# Plan: compare a terrace's imaged length with the length inferred from its dimer waiting time

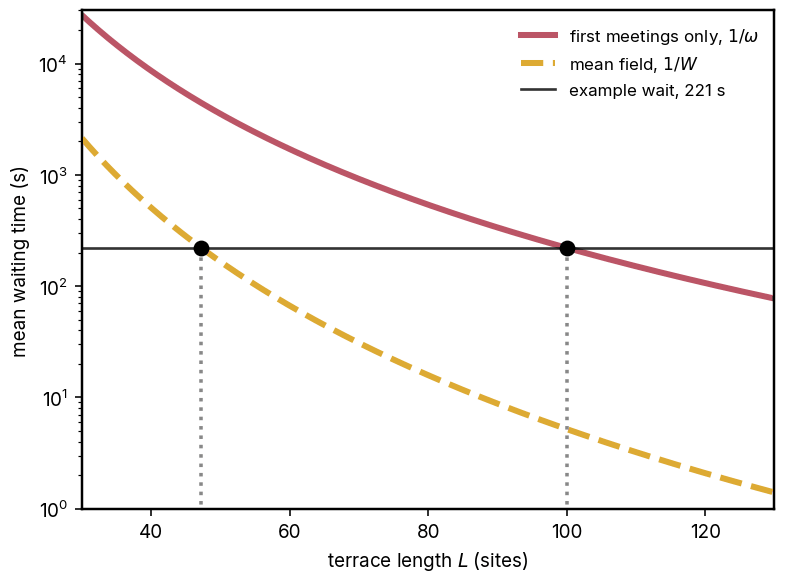

**Question.** A microscope gives a terrace length directly. The waiting time for a second-layer dimer gives it indirectly, through a rate model. Do the two lengths agree?

**Why the model matters.** Follow the black horizontal line. One waiting time meets the two curves at very different lengths: the solid curve returns 100 sites, the dashed one less than half that. Both describe adatoms diffusing along a line and lost freely at its ends. Mean field counts every meeting of a pair, but a real pair binds at its first.

The curves are calculated for an illustrative surface at 250 K, with a hopping barrier of 0.40 eV and a flux of 0.01 atoms per site per second. Redraw them for the surface chosen.

**Step 1: fix the hop rate $D$ independently.** Both waiting times scale as $D/F^2$, where $F$ is the flux, so an error in $D$ moves both curves up or down together. At 100 sites they lie more than one and a half decades apart, so $D$ within a factor of 3 is enough. Track single adatoms near 140 K, where this barrier gives about one hop every 13 s, and extrapolate. With the 140 K rate pinned, a barrier error of 0.02 eV changes $D$ at 250 K by only a factor of 2.

**Step 2: count dimers.** Select 200 terraces imaged at about 100 sites. Set the exposure equal to the waiting time read from the dashed curve at that length. Then cool promptly and count the terraces that carry a dimer or larger island. Unpaired adatoms leave within about 0.01 s.

| Model | Terraces occupied | Out of 200 |
|---|---|---|
| Mean field | $1-e^{-1}\approx 63\%$ | about 126 |
| First meetings only | about 2% | about 5 |

Terrace growth during the exposure raises the expected number of dimers by roughly a fifth, too little to blur this contrast.

**Step 3: convert back to length.** From the occupied fraction $f$ and exposure $t$, obtain the waiting time $\tau=-t/\ln(1-f)$. Draw it as a new horizontal line and compare its two crossings with the imaged length.

**If the count falls in between.** Two causes are likely: $D$ is lower than extrapolated, or a residual edge barrier holds adatoms on the terrace. A barrier of 0.10 eV would raise the true rate twelvefold. One length cannot separate these causes, so repeat at 50 sites, with more terraces:

- **Wrong $D$:** the solid curve keeps its shape, $\tau\propto L^{-4}$, and halving the length $L$ multiplies the wait by 16.
- **Edge barrier:** the factor is smaller, approaching 8 when the barrier is strong.

**Decision.** Use dimer waiting times to infer length only if the solid-curve crossing matches the image at both lengths. If the edge barrier shows up, include it in the first-meeting calculation before converting any more times.